Entropy of arbitrary radiation and the Landsberg limit

PROBLEM

A converter works in a steady state. It receives radiation through a plane aperture, may emit radiation through the same aperture, and exchanges heat with a single reservoir at the temperature T₀.

(a) Derive, by two independent methods, the entropy and the temperature of a radiation mode, the entropy flux of a black-body beam, and the upper bound on the work obtainable from radiation of any spectrum and from a black-body beam of temperature Tₛ > T₀.

(b) Evaluate the bound at T₀ = 300 K for diffuse sunlight diluted by the factor ε = 2.2 × 10⁻⁵. Model the sun as a black body at an assumed temperature Tₛ = 5800 K.

(c) State what each route assumes.

CONVENTIONS

The radiation travels in vacuum; k is Boltzmann's constant, h Planck's constant and c the speed of light. A mode is one field oscillator of definite frequency ν, direction and polarisation. Its photon number m = 0, 1, 2, … has the mean value n, called the occupation. Energy is counted from the ground state, so the mean energy of a mode is hνn.

Radiation is called chaotic if its modes are statistically independent and each is a mixture of number states with the geometric probabilities

pₘ = nᵐ/(1 + n)ᵐ⁺¹.   (1)

The occupation may be any function of frequency, direction and polarisation. The incoming radiation is taken to be chaotic.

With both polarisations counted, there are 2ν²/c³ modes per unit volume, frequency and solid angle. Those at the angle θ to the normal of the aperture cross it with the velocity component c cos θ. Over a hemisphere ∫cos θ dΩ = π, so the number of modes that cross unit area in unit time, in either sense, is

g(ν) dν = (2πν²/c²) dν.   (2)

If each mode carries the entropy s, the fluxes of energy and entropy are

E = ∫ g hνn dν,   S = ∫ g s dν.   (3)

Integrals without stated limits run from 0 to ∞. Where n depends on direction or polarisation, the integrands are averaged over the two polarisations and over the hemisphere with the weight (cos θ)/π. Work W and heat Q are also taken per unit area and time.

For any temperature T, the substitution x = hν/kT gives

k g dν = (15σT³/π⁴) x² dx,   σ = 2π⁵k⁴/(15h³c²).   (4)

Expanding 1/(eˣ − 1) in powers of e⁻ˣ and integrating term by term gives, with Riemann's function ζ,

∫ x²/(eˣ − 1) dx = 2ζ(3),   ∫ x³/(eˣ − 1) dx = 6ζ(4) = π⁴/15.   (5)

PART (a), ROUTE 1: COUNTING STATES AND BALANCING ENTROPY

Step 1. Entropy of a mode.

Take G modes of the same frequency that share N = nG photons. Photons are indistinguishable and a mode can hold any number of them. A microstate is therefore an arrangement of N photons and G − 1 partitions in a row, and the number of microstates is

Γ(G, N) = (N + G − 1)!/[N! (G − 1)!].   (6)

For large G at fixed n, Stirling's formula gives

ln Γ = (N + G) ln(N + G) − N ln N − G ln G + O(ln G).

Put N = nG. The terms proportional to G ln G cancel, because (1 + n) − n − 1 = 0. Boltzmann's entropy per mode, (k/G) ln Γ, thus tends to

s(n) = k[(1 + n) ln(1 + n) − n ln n].   (7)

Step 2. The states to which (7) applies.

When all microstates have equal weight, one chosen mode holds m photons with the probability Γ(G − 1, N − m)/Γ(G, N). From (6),

p₀ = (G − 1)/(N + G − 1),   pₘ₊₁/pₘ = (N − m)/(N − m + G − 2).

For G → ∞ these become 1/(1 + n) and n/(1 + n), which is the distribution (1).

Now let ρ be any density operator of the field, and let ρ_c be the chaotic state with the same occupations. By (1),

−ln pₘ = ln(1 + n) + m ln(1 + 1/n),

which is linear in m. The mean of −k ln ρ_c is therefore the same in ρ as in ρ_c. Each mode contributes k[ln(1 + n) + n ln(1 + 1/n)] to it, and this equals s(n). Klein's inequality, −Tr ρ ln ρ ≤ −Tr ρ ln ρ_c, then gives for the von Neumann entropy

−k Tr ρ ln ρ ≤ Σ s(n),   (8)

where the sum runs over the modes and equality holds for ρ = ρ_c. So (7) is the entropy per mode of chaotic radiation, and it is the greatest entropy compatible with the given occupations.

Step 3. Temperature of a mode.

Differentiating (7) gives

ds/dn = k ln(1 + 1/n),   d²s/dn² = −k/[n(1 + n)] < 0.

The mode temperature is defined by the derivative of the entropy with respect to the energy at fixed frequency:

1/T_mode = ds/d(hνn) = (k/hν) ln(1 + 1/n).   (9)

Since s is concave, the total entropy at fixed total energy is greatest when this derivative has one value 1/T in all modes. Solving (9) for n then gives Planck's law,

n = 1/(eˣ − 1),   x = hν/kT.   (10)

The occupations (10) at T₀ and at Tₛ are written n₀ and nₛ.

Step 4. Fluxes of a black-body beam.

Equations (3), (4), (5) and (10) give E = σT⁴. For the occupation (10), ln(1 + 1/n) = x and ln(1 + n) = −ln(1 − e⁻ˣ), so

s/k = x/(eˣ − 1) − ln(1 − e⁻ˣ).

An integration by parts, whose boundary terms vanish, gives

−∫ x² ln(1 − e⁻ˣ) dx = (1/3) ∫ x³/(eˣ − 1) dx = π⁴/45.

Hence

S = (15σT³/π⁴)(π⁴/15 + π⁴/45) = (4/3)σT³.   (11)

Step 5. The balances.

Let E and S be the incoming fluxes and E_out and S_out the outgoing ones. Let W be the work delivered, Q the heat passed to the reservoir and S_gen the entropy generated. In a steady state the energy and the entropy of the converter are constant, so the first and second laws read

W = E − E_out − Q,   S_gen = S_out + Q/T₀ − S ≥ 0.

Eliminating Q gives

W = (E − T₀S) − (E_out − T₀S_out) − T₀S_gen.   (12)

The first bracket is fixed by the source. The bound on W follows from the least value of the second bracket.

Step 6. The best outgoing radiation.

Define f(n) = hνn − T₀s(n). By (8), outgoing radiation in any state with the occupations n_out obeys

E_out − T₀S_out ≥ ∫ g f(n_out) dν.

From Step 3,

df/dn = hν(1 − T₀/T_mode),   d²f/dn² = kT₀/[n(1 + n)] > 0.

Thus f has a single minimum, at T_mode = T₀, that is at n = n₀. By Step 4,

∫ g f(n₀) dν = σT₀⁴ − (4/3)σT₀⁴ = −(1/3)σT₀⁴.

Inserting this and S_gen ≥ 0 into (12) gives

W ≤ W_max = E − T₀S + (1/3)σT₀⁴ = ∫ g [f(n) − f(n₀)] dν.   (13)

Equality requires that no entropy be generated and that the converter emit black-body radiation at T₀. The last form shows that each incoming mode contributes a positive amount, unless n = n₀, when it contributes zero.

Step 7. The Landsberg limit.

For a black-body beam that fills the hemisphere, E = σTₛ⁴ and S = (4/3)σTₛ³. With the efficiency defined as η = W/E, (13) becomes

η ≤ η_L = 1 − (4/3)(T₀/Tₛ) + (1/3)(T₀/Tₛ)⁴.   (14)

With τ = T₀/Tₛ this factorises as η_L = (1 − τ)²(3 + 2τ + τ²)/3, which vanishes at τ = 1. It lies below the Carnot value 1 − τ by τ(1 − τ³)/3, a positive amount for 0 < τ < 1.

PART (a), ROUTE 2: CLAUSIUS INTEGRAL AND CARNOT ENGINES

This route starts again from (1) to (5) and treats each mode as a thermodynamic body with its own temperature.

Step 1. A chaotic mode is an equilibrium state.

An oscillator in equilibrium with a reservoir at the temperature Θ has canonical probabilities proportional to exp(−mhν/kΘ). They form a geometric sequence with the ratio exp(−hν/kΘ). The probabilities (1) form a geometric sequence with the ratio n/(1 + n). Both are normalised, so the two states are identical when the ratios agree, that is when

Θ(n) = hν/[k ln(1 + 1/n)].   (15)

A chaotic mode of occupation n is therefore in equilibrium with a reservoir at Θ(n) and can exchange heat with it reversibly. The function Θ(n) rises monotonically from 0 to ∞ with n. Its inverse is n = 1/[exp(hν/kΘ) − 1], and n₀ again denotes the value at Θ = T₀.

Step 2. Entropy of a mode.

Fill the mode reversibly, starting from n = 0, by contact with a sequence of reservoirs of rising temperature. Its frequency is fixed, so no work is done on it, and the heat absorbed in one step is hν dn′. Assign zero entropy to the empty mode. Clausius's definition gives

s(n) = ∫₀ⁿ hν dn′/Θ(n′) = k ∫₀ⁿ [ln(1 + n′) − ln n′] dn′.

The integrand has the antiderivative (1 + n′) ln(1 + n′) − n′ ln n′, which tends to zero as n′ → 0. Therefore

s(n) = k[(1 + n) ln(1 + n) − n ln n].   (16)

By construction ds/d(hνn) = 1/Θ. Equation (16) agrees with (7), and the equilibrium temperature Θ is the T_mode of (9).

Step 3. Fluxes of a black-body beam.

Regard the modes that cross unit area in unit time as one body. If all have the temperature T, the inverse of (15), together with (3), (4) and (5), gives the energy E = σT⁴. Warming this body by dT′ takes the heat 4σT′³ dT′. Its entropy is therefore

S = ∫₀ᵀ 4σT′³ dT′/T′ = (4/3)σT³.   (17)

Step 4. Work from one mode.

By (2), incoming and outgoing modes are equal in number at each frequency. Each incoming mode can thus be taken in, brought from its occupation n to a final occupation n_f, and released as an outgoing mode.

Make the change with a reversible engine that runs between the mode and the reservoir at T₀. When the occupation falls from n′ + dn′ to n′, the engine receives the heat hν dn′ at the temperature Θ(n′). By Carnot's theorem it delivers the fraction 1 − T₀/Θ(n′) of this heat as work. The total is

w(n, n_f) = ∫ from n_f to n of hν[1 − T₀/Θ(n′)] dn′.   (18)

The derivative of w with respect to n_f is −hν[1 − T₀/Θ(n_f)]. It is positive for n_f < n₀ and negative for n_f > n₀, so w is greatest at n_f = n₀.

For n > n₀ the mode is the hot side of the engine. For n < n₀ it is the cold side: the integrand is negative and the limits are reversed, so the work is again positive. In both cases the integral of Step 2 gives

w(n, n₀) = hν(n − n₀) − T₀[s(n) − s(n₀)].

Step 5. No converter delivers more.

Suppose that some converter releases chaotic radiation with the occupations n_f and delivers more work than ∫ g w(n, n_f) dν. Run the engines of Step 4 backwards on the released modes. They restore the occupations n at the cost of ∫ g w(n, n_f) dν.

The radiation, the converter and the engines are then in their initial states, and net work has been gained from the heat of a single reservoir. This contradicts Kelvin's statement of the second law. Hence W ≤ ∫ g w(n, n_f) dν ≤ ∫ g w(n, n₀) dν. With the fluxes of Step 3 for the occupation n₀,

W_max = E − σT₀⁴ − T₀[S − (4/3)σT₀³] = E − T₀S + (1/3)σT₀⁴,   (19)

in agreement with (13).

Step 6. The Landsberg limit.

In a black-body beam all modes start at Tₛ, and they can be cooled together to T₀ by one engine. The limit then follows from the energy σT⁴ and Carnot's factor, without use of the entropy:

W_max = ∫ from T₀ to Tₛ of (1 − T₀/T) 4σT³ dT
= σ(Tₛ⁴ − T₀⁴) − (4/3)σT₀(Tₛ³ − T₀³)
= σTₛ⁴[1 − (4/3)(T₀/Tₛ) + (1/3)(T₀/Tₛ)⁴].   (20)

Division by σTₛ⁴ gives (14). The limit lies below the Carnot value because the beam cools as it gives up energy, so that the factor 1 − T₀/T falls from 1 − τ to zero, and because the flux σT₀⁴ leaves again unconverted.

PART (b): DILUTED SUNLIGHT

Diffuse diluted sunlight is defined here as chaotic radiation with the occupation n = εnₛ in all directions of the hemisphere. All numbers below belong to this model with its assumed Tₛ. The solar energy flux is

E_sun = εσTₛ⁴ = 1412 W/m².

For τ = 0.0517, the undiluted limit (14) is η_L = 0.931, and the Carnot value is 0.948.

Step 1. Mode temperatures.

From here on x = hν/kTₛ. Equation (9) gives

T_mode = Tₛ x/ln[1 + (eˣ − 1)/ε].

At photon energies of 0.5 eV, 1.5 eV and 3 eV this is 515 K, 1273 K and 2082 K. The diluted light has the spectral shape of the source but no common temperature, so its work bound must be taken from (13).

Step 2. Entropy flux.

Put b = 1/(eˣ − 1) and define the factor X by

S = (4/3)εXσTₛ³,   X = [45/(4π⁴ε)] ∫ x² [s(εb)/k] dx.   (21)

By (11), X = 1 for ε = 1. To evaluate X for small ε, split (7) as

s/k = n(1 − ln n) + r(n),   r(n) = (1 + n) ln(1 + n) − n.

The function r and its first derivative vanish at n = 0, and its second derivative 1/(1 + n) lies between 0 and 1. Therefore 0 ≤ r ≤ n²/2.

For n = εb the first part of s/k is

εb[1 + ln(1/ε) + x + ln(1 − e⁻ˣ)].

Besides (5), one more integral is needed. The product −b ln(1 − e⁻ˣ) has the expansion Σ Hⱼ₋₁ exp(−jx), summed over j ≥ 2, where Hⱼ = 1 + 1/2 + … + 1/j. Euler's sum Σ Hⱼ₋₁/j³ = π⁴/360 then gives

−∫ x² b ln(1 − e⁻ˣ) dx = 2 Σ Hⱼ₋₁/j³ = π⁴/180.

The first part thus contributes ε{2ζ(3)[1 + ln(1/ε)] + 11π⁴/180} to the integral in (21). The remainder contributes at most (ε²/2) ∫ x²b² dx = ε²[ζ(2) − ζ(3)]. Hence

X = 11/16 + [45ζ(3)/(2π⁴)][1 + ln(1/ε)] + δ,   (22)

0 ≤ δ ≤ [45/(4π⁴)][ζ(2) − ζ(3)]ε.

For the given dilution the bound on δ is 1.1 × 10⁻⁶, and X = 3.943. Per unit energy, the diffuse light carries X times the entropy of the undiluted beam.

Step 3. Work bounds.

Equation (13) depends on everything that enters the aperture, so the background radiation must be specified. Three cases are compared, each with the same solar flux E_sun and each with chaotic incoming radiation.

Case A: direct beam with an ambient background. The occupation is nₛ inside a cone of half-angle α about the normal and n₀ outside it. The cone has ∫cos θ dΩ = π sin²α, so it holds the fraction ε of the modes if sin²α = ε, that is α = 0.269°. The fluxes are

E_A = σ[εTₛ⁴ + (1 − ε)T₀⁴],   S_A = (4/3)σ[εTₛ³ + (1 − ε)T₀³].

The modes outside the cone contribute nothing to (13), so W_max = η_L E_sun.

Case B: diffuse light with an ambient background. The photons of case A are spread evenly over the hemisphere, so that n = εnₛ + (1 − ε)n₀. The energy flux is E_B = E_A. The entropy flux is found by numerical integration of

S_B = (15σTₛ³/π⁴) ∫ x² [s(n)/k] dx,   n = ε/(eˣ − 1) + (1 − ε)/[exp(x/τ) − 1].

Case C: diffuse light alone. Here n = εnₛ and E = E_sun, and (13) with (21) gives

W_max/E_sun = 1 − (4/3)Xτ + τ⁴/(3ε).   (23)

This reduces to (14) for ε = 1. At the given dilution the second term subtracts 0.272 and the third adds 0.108.

Case | E in W/m² | S in W/(m² K) | W_max in W/m² | W_max/E_sun
A | 1871 | 2.366 | 1314 | 0.931
B | 1871 | 3.300 | 1034 | 0.732
C | 1412 | 1.280 | 1181 | 0.837

Step 4. Consequences.

Cases A and B have equal energy fluxes. Because s is strictly concave,

s(εnₛ + (1 − ε)n₀) > εs(nₛ) + (1 − ε)s(n₀),

and so S_B > S_A. Spreading the beam over the hemisphere lowers the work bound by T₀(S_B − S_A) = 280 W/m². In surroundings that radiate at T₀, the bound per unit solar flux falls from 0.931 for the direct beam to 0.732 for the diffuse light.

Case C has a higher bound than case B, although less energy arrives. Its modes with n < n₀ are colder than the reservoir and serve as the cold side of an engine. As ε → 0, both E and S vanish in case C, while W_max tends to (1/3)σT₀⁴ = 153 W/m². The bound in case C therefore includes work drawn from the heat of the reservoir.

Step 3 gives the three bounds W_max/E_sun, which are plotted here against the dilution ε for T₀ = 300 K and Tₛ = 5800 K, with X integrated numerically from (21). All three meet at η_L = 0.931 for ε = 1; as ε decreases, the direct beam (A) keeps this value, while the bound for diffuse light with an ambient background (B) falls steadily. Case C follows B at first, but then passes through a minimum and rises above 1 as the term τ⁴/(3ε) of (23), the work drawn from the reservoir, takes over.

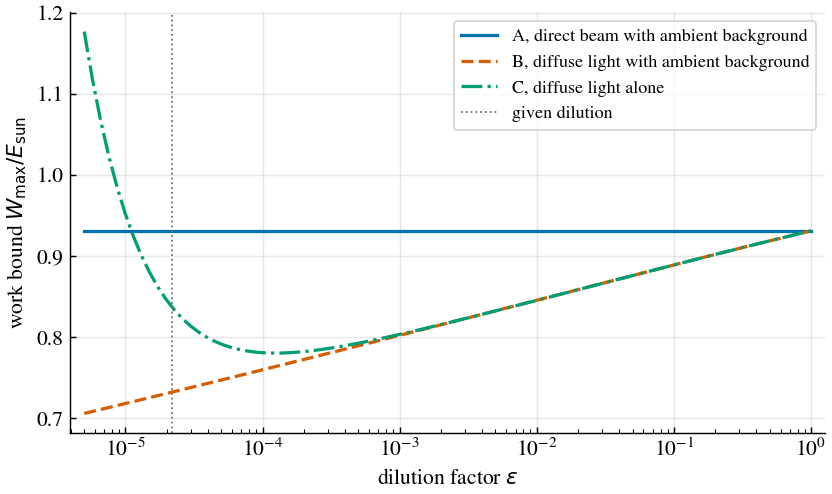

PART (c): WHAT EACH ROUTE ASSUMES

Both routes use the mode flux (2), the energy hν per photon and chaotic incoming radiation. Both take a converter in a steady state, with one heat reservoir, whose emission leaves the incoming radiation unchanged. Both allow it to emit into all outgoing modes of the aperture and count that emission as lost. The form (14) rests on three further premises: the beam has the Planck occupation at Tₛ at all frequencies; it fills the hemisphere, or all other incoming modes have the occupation n₀, as in case A; and the work is divided by the incoming energy flux of that beam.

Route 1 assumes Bose counting and the statistical definition of entropy, in Boltzmann's form for the limit G → ∞ and in von Neumann's form for general states. It takes the second law as a balance in which this entropy is carried by the radiation and S_gen ≥ 0. The mode temperature is defined as a derivative, and Planck's law is a result.

Through (8), Route 1 covers outgoing radiation in any state. It also extends to incoming radiation that is not chaotic, provided S in the first form of (13) is the actual entropy flux. By (8) that flux is smaller than the one computed from (7), so the bound is higher. For radiation in a pure state, S = 0 and the bound is E + (1/3)σT₀⁴.

Route 2 assumes the canonical distribution of an oscillator, and with it Planck's law. It uses Clausius's definition of entropy, Carnot's theorem and Kelvin's statement, and it counts no microstates. It assumes that each mode can be held and coupled reversibly to an engine at fixed frequency; under this premise the bound is attained. The choice of zero entropy for the empty mode enters (16) and (17), but cancels from the work, which contains the difference s(n) − s(n₀).

Route 2 requires both the incoming and the outgoing radiation to be chaotic, because (15) assigns a temperature by matching the distribution (1) to a canonical one. The best outgoing radiation found in Route 1 is chaotic, so this restriction does not lower the maximum, and the two routes give the same bound.